# Leakage through a SiCN cap with a broad defect tail: the response to one change

**The result.** Electrons injected into an insulator with exponentially distributed traps carry the space-charge-limited current density

$$J=q^{1-l}\mu N_c\left(\frac{2l+1}{l+1}\right)^{l+1}\left(\frac{l\,\varepsilon}{(l+1)N_t}\right)^{l}\frac{V^{l+1}}{L^{2l+1}},\qquad l=\frac{T_t}{T}>1. \tag{1}$$

Here $q$ is the elementary charge, $\mu$ the band mobility, $N_c$ the effective density of band states, $\varepsilon$ the permittivity, $L$ the thickness and $V$ the electrostatic potential drop. The traps have total density $N_t$ and decay energy $kT_t$, with $k$ the Boltzmann constant, and $T$ is the temperature.

**The question.** Model a SiCN cap as a uniform slab with the assumed parameters $\varepsilon/\varepsilon_0$ = 5, $N_t$ = 5 × 10¹⁹ cm⁻³, $T_t$ = 1200 K, $N_c$ = 10¹⁹ cm⁻³ and $\mu$ = 0.01 cm²/(V s). All numbers below belong to this model. Start from $L$ = 50 nm, $V$ = 3 V and $T$ = 300 K. In which direction, and by what factor, does $J$ move under each of these separate changes?

- The voltage rises to 3.3 V.
- The cap is thinned to 45 nm, at fixed $V$ or at fixed $V/L$.
- The relative permittivity falls to an assumed 4.
- The trap density doubles.
- The temperature rises to 400 K.
- The tail broadens to an assumed $T_t$ = 1500 K at fixed $N_t$.

## Comments on the formula

**Beside "space-charge-limited".** The flow is steady and one-dimensional, from a cathode at $x=0$ to an anode at $x=L$, and $J$ and the field $F$ denote magnitudes. Free electrons, of density $n$, move by drift alone with constant mobility. The traps are neutral when empty and their levels do not depend on the field. Injected trapped electrons, of density $n_t\gg n$, make up the space charge. The cathode supplies electrons freely, so $F(0)=0$. The product $\mu N_c$ is held fixed in every change, heating included. Drift and Gauss's law then read

$$J=q\mu nF,\qquad \varepsilon\frac{dF}{dx}=qn_t,\qquad V=\int_0^L F\,dx. \tag{2}$$

**Beside the exponent.** Below the band edge $E_c$ the trap density per unit energy is $(N_t/kT_t)\,e^{(E-E_c)/kT_t}$. Traps and a nondegenerate band share a local quasi-Fermi level $E_F<E_c$, so $n=N_c e^{(E_F-E_c)/kT}$. Take the traps as full below $E_F$ and empty above it. Integration up to $E_F$ gives $n_t=N_t e^{(E_F-E_c)/kT_t}$, and eliminating $E_F$ leaves

$$n=N_c\,(n_t/N_t)^l. \tag{3}$$

A shift of $E_F$ thus changes $\ln n$ by $l$ times as much as it changes $\ln n_t$.

**Beside the prefactor.** Equations (2) and (3) combine into

$$F^{1/l}\frac{dF}{dx}=\frac{qN_t}{\varepsilon}\left(\frac{J}{q\mu N_c}\right)^{1/l}.$$

The right side is independent of $x$, so $F^{(l+1)/l}\propto x$ and $F=F_L(x/L)^{l/(l+1)}$. The voltage integral fixes the anode field $F_L$. Gauss's law then fixes the filled fraction of traps at the anode, $\theta=n_t(L)/N_t$:

$$F_L=\frac{2l+1}{l+1}\frac{V}{L},\qquad \theta=\frac{l(2l+1)}{(l+1)^2}\frac{\varepsilon V}{qN_tL^2}. \tag{4}$$

Evaluating the drift current at the anode gives

$$J=q\mu N_cF_L\,\theta^{\,l}=q\mu N_cF_L\,e^{-\Delta/kT},\qquad \Delta=kT_t\ln\frac1\theta, \tag{5}$$

where $\Delta=E_c-E_F$ at the anode. Inserting (4) into (5) yields (1). The premise $E_F<E_c$ requires $\theta<1$.

**Beside "full below, empty above".** Replace the step by the Fermi function, and write $u=e^{(E-E_c)/kT}$ and $z=n/N_c$:

$$n_t=\frac{N_t}{l}\int_0^1\frac{z\,u^{1/l-1}}{z+u}\,du .$$

For $l>1$ the upper limit can be moved to infinity, which adds less than $N_tz/(l-1)$ and gives $sN_tz^{1/l}$ with $s=(\pi/l)/\sin(\pi/l)$. The added fraction vanishes as $z\to0$. In that limit Fermi filling replaces $N_t$ by $sN_t$ and multiplies (1) by $s^{-l}$, here 0.657. This factor cancels from any ratio of currents at fixed $l$.

**Beside the starting point.** The model has $l$ = 4, $F_L$ = 1.08 MV/cm, $\theta$ = 0.00955 and $\Delta$ = 0.481 eV, so $J$ = 1.44 × 10⁻⁴ A/cm². At the anode $n/n_t$ = 1.74 × 10⁻⁷, consistent with $n_t\gg n$.

Since $n\propto1/F$, the Einstein relation puts the ratio of diffusion to drift on this profile at $lkT/[(2l+1)qV]$ = 0.00383 at the anode. The ratio grows toward the cathode as $x^{-(2l+1)/(l+1)}$ and reaches one at $x/L$ = 0.0454. The model imposes (2) across that layer as well.

## Comments that predict

**On voltage.** The injected charge is proportional to $V$, and so is $\theta$. By (3) the free density rises as $V^l$, and the field that moves it supplies one more power. The current should rise by $(V'/V)^{l+1}$ = 1.61, where a prime marks the changed value.

**On thickness.** At fixed voltage a thinner cap holds more charge per area and holds it in less depth, so $\theta\propto L^{-2}$. With $F_L\propto L^{-1}$, the current should rise by $(L/L')^{2l+1}$ = 2.58.

At fixed $V/L$ the field is unchanged, but $\theta\propto L^{-1}$ remains and the current still rises, by $(L/L')^l$ = 1.52. Keeping $J$ constant requires $V\propto L^{(2l+1)/(l+1)}$, which means 2.48 V across the thinned cap.

**On permittivity.** The field in (4) does not contain $\varepsilon$, but a lower permittivity supports that field with less charge. The current should fall by the factor $(\varepsilon'/\varepsilon)^l$ = 0.410, while the geometric capacitance falls by the factor 0.800.

**On trap density.** The stored density $\theta N_t$ in (4) does not contain $N_t$. With twice as many traps the same charge fits into deeper levels, and $E_F$ drops by $kT_t\ln2$ = 71.7 meV. The free density and the current should fall by the factor $2^{-l}$ = 0.0625.

**On temperature and tail width.** With $\mu N_c$ fixed, both enter (1) through $l$ alone. For a first estimate, freeze $F_L$ and $\theta$ in (5), so that each unit added to $l$ multiplies $J$ by $\theta$.

Heating lowers $l$ to 3 and frees more electrons from the same depth $\Delta$. The current should rise by roughly $1/\theta$ = 105. Broadening raises $l$ to 5 and moves traps downward in energy, which increases $\Delta$ at the same stored charge. The current should fall by a factor of roughly $\theta$ = 0.00955.

## Comments that calculate

**On the sign of the last two.** Restoring the $l$ dependence of (4) and differentiating (5) gives

$$\frac{\partial\ln J}{\partial l}=\ln\theta+\frac1{l+1}+\frac1{2l+1}. \tag{6}$$

For $l>1$ the two fractions sum to less than $5/6$, so $\theta<e^{-5/6}$ guarantees a negative derivative. The filling $\theta$ increases with $l$ and reaches 0.0101 for the broadened tail, which satisfies this bound. Both predicted signs therefore hold over the whole of each change.

**On the activation energy.** Because $l=kT_t/kT$, equation (6) gives

$$E_a\equiv-\frac{\partial\ln J}{\partial(1/kT)}=\Delta-kT_t\left(\frac1{l+1}+\frac1{2l+1}\right).$$

At the starting point $E_a$ = 0.449 eV. Doubling the voltage doubles $\theta$ and lowers $E_a$ by 71.7 meV, so the activation energy depends on the bias as well as on the tail.

**On the sizes.** Evaluating (4) and (5) afresh for each change gives the following currents.

| Change | Predicted factor | $J'$ (A/cm²) | $J'/J$ |
|---|---|---|---|
| Higher voltage | 1.61 | 2.32 × 10⁻⁴ | 1.61 |
| Thinner, fixed $V$ | 2.58 | 3.71 × 10⁻⁴ | 2.58 |
| Thinner, fixed $V/L$ | 1.52 | 2.19 × 10⁻⁴ | 1.52 |
| Lower permittivity | 0.410 | 5.89 × 10⁻⁵ | 0.410 |
| Doubled trap density | 0.0625 | 8.99 × 10⁻⁶ | 0.0625 |
| Heating | 105 | 0.0111 | 77.1 |
| Broader tail | 0.00955 | 1.88 × 10⁻⁶ | 0.0131 |

The first five predictions agree with the calculation because (1) is a power law in each of these parameters at fixed $l$. The last two overstate the effect, each by a factor below 3/2, because the positive fractions in (6) offset part of the negative $\ln\theta$. Fermi filling leaves the first five ratios unchanged and turns the last two into 66.4 and 0.0143, with the same directions of change.

Straight lines of slope $l+1$ appear when the current (1) is plotted against voltage on logarithmic axes, here for the starting cap and for five separate changes, each with the other parameters at their starting values. Thinning the cap, lowering the permittivity and doubling the trap density shift the line and keep its slope of 5. Heating flattens the slope to 4 and broadening steepens it to 6, so the tabulated ratios for these two changes hold only at the marked voltage of 3 V.

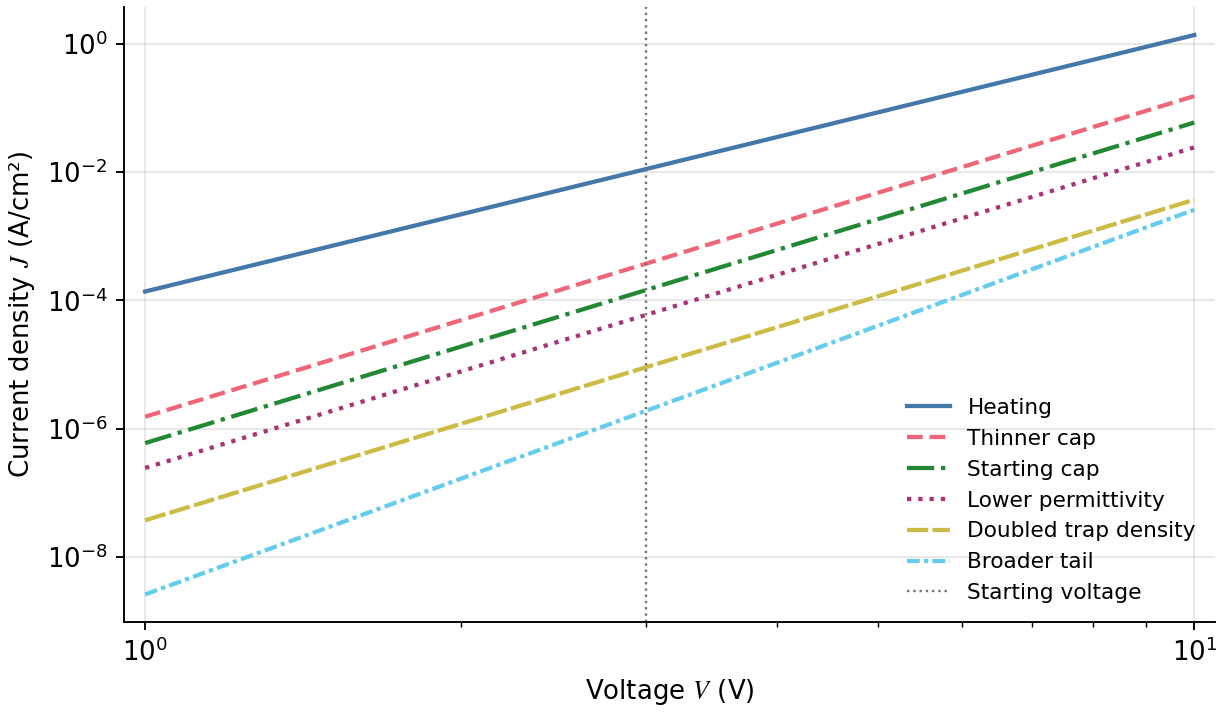

